# Electron blur and the optimum absorption coefficient

**Problem.** A polymer chemically amplified resist of thickness $T$ = 40 nm is exposed at 13.5 nm. The dose at its bottom is said to peak at absorption coefficient $\alpha=1/T$. Locate the assumption of local energy deposition, derive the first correction without it, and evaluate that correction.

**1. Where the assumption enters**

Let a fixed fluence $E$ enter at depth $z=0$, at normal incidence, with no reflection and with $\alpha$ constant in depth and time. The Beer–Lambert law gives the energy absorbed per volume,

$$S(z)=\alpha E e^{-\alpha z}.$$

With $x=\alpha T$, the bottom value is $S(T)=(E/T)\,xe^{-x}$. It peaks at $x=1$, where the film absorbs the fraction $1-1/e$. The dose $D$, however, is the energy *deposited* per volume. Setting $D=S$ assumes that electrons deposit the energy where the photon was absorbed.

**2. Dropping it**

Let the energy carried by electrons diffuse and be deposited at a rate proportional to its density. Integrated over time, its balance reads

$$D-\ell^2D''=S,$$

with a blur length $\ell$ taken as independent of $\alpha$. Let no electron energy cross either face: $D'(0)=D'(T)=0$.

Multiply by $\cosh(z/\ell)$ and integrate twice by parts. The integrals containing $D$ cancel, leaving

$$\ell\sinh(T/\ell)\,D(T)=\int_0^T S(z)\cosh(z/\ell)\,dz.$$

With $\varepsilon=\ell/T$ and $q=e^{-1/\varepsilon}$, integration gives

$$\frac{TD(T)}{E}=\frac{x}{1-q^2}\left[\frac{e^{-x}-q}{1-\varepsilon x}+\frac{q\,(1-qe^{-x})}{1+\varepsilon x}\right].\tag{1}$$

**3. First correction**

For $\varepsilon\ll1$ and $x$ of order one, $q$ vanishes faster than any power of $\varepsilon$. Dropping it reduces (1) to

$$f(x)=\frac{xe^{-x}}{1-\varepsilon x},\qquad \frac{d\ln f}{dx}=\frac{1}{x(1-\varepsilon x)}-1.$$

The derivative turns from positive to negative at the smaller root of $x(1-\varepsilon x)=1$, which for $\varepsilon<1/4$ is

$$x_*=\frac{2}{1+\sqrt{1-4\varepsilon}}=1+\varepsilon+2\varepsilon^2+\dots$$

To first order, therefore,

$$\boxed{\alpha_*\simeq\frac1T\left(1+\frac{\ell}{T}\right)\simeq\frac{1}{T-\ell}.}$$

The sign follows from the integral in step 2: for $\ell\ll T$ it weights the absorption by $e^{-(T-z)/\ell}/\ell$, so the bottom collects energy from the mean depth $T-\ell$.

To the same order, the absorbed fraction is $1-e^{-x_*}\simeq1-(1-\varepsilon)/e$, and the peak dose is $f(x_*)\simeq(1+\varepsilon)/e$ in units of $E/T$. The gain from moving to the new optimum is of second order:

$$\frac{f(x_*)}{f(1)}=1+\frac{\varepsilon^2}{2}+\dots$$

**4. Size of the correction**

Take an assumed blur length $\ell$ = 2 nm, so that $\varepsilon$ = 0.050. The following values belong to this model film; the last column maximises (1) numerically.

| At the optimum | Local deposition | First order | Equation (1) |
|---|---|---|---|
| $\alpha$ (nm⁻¹) | 0.02500 | 0.02625 | 0.02639 |
| Absorbed fraction | 0.632 | 0.651 | 0.652 |
| $TD(T)/E$ | 0.368 | 0.386 | 0.388 |

At the optimum, dropping $q$ changes the dose by a relative amount of 5.9 × 10⁻¹⁰.

Blur raises the optimum absorption coefficient by 5.0 % at first order and by 5.6 % according to (1). Adopting the corrected coefficient in place of $1/T$ raises the bottom dose of the blurred film by 0.14 %.

The blur length $\ell$ is varied in the plot, which shows the optimum $x_*=\alpha_*T$ at fixed $T$ = 40 nm. The maximum of (1) rises from the local value $x_*=1$ and is still close to the first-order line $1+\ell/T$ at the assumed $\ell$ = 2 nm, but for longer blur that line increasingly underestimates it. The root $2/(1+\sqrt{1-4\varepsilon})$, obtained by dropping $q$, follows (1) much further and overshoots visibly only at the longest blur lengths shown.

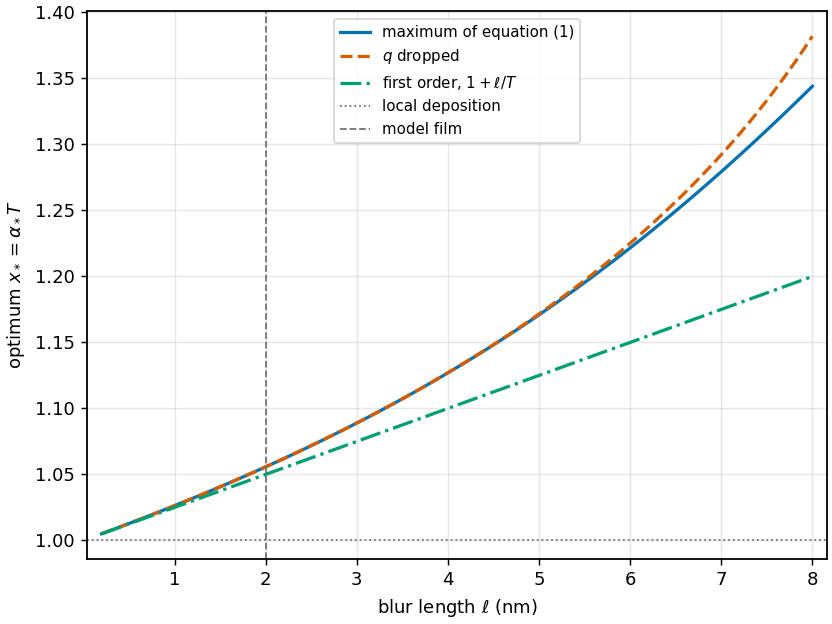

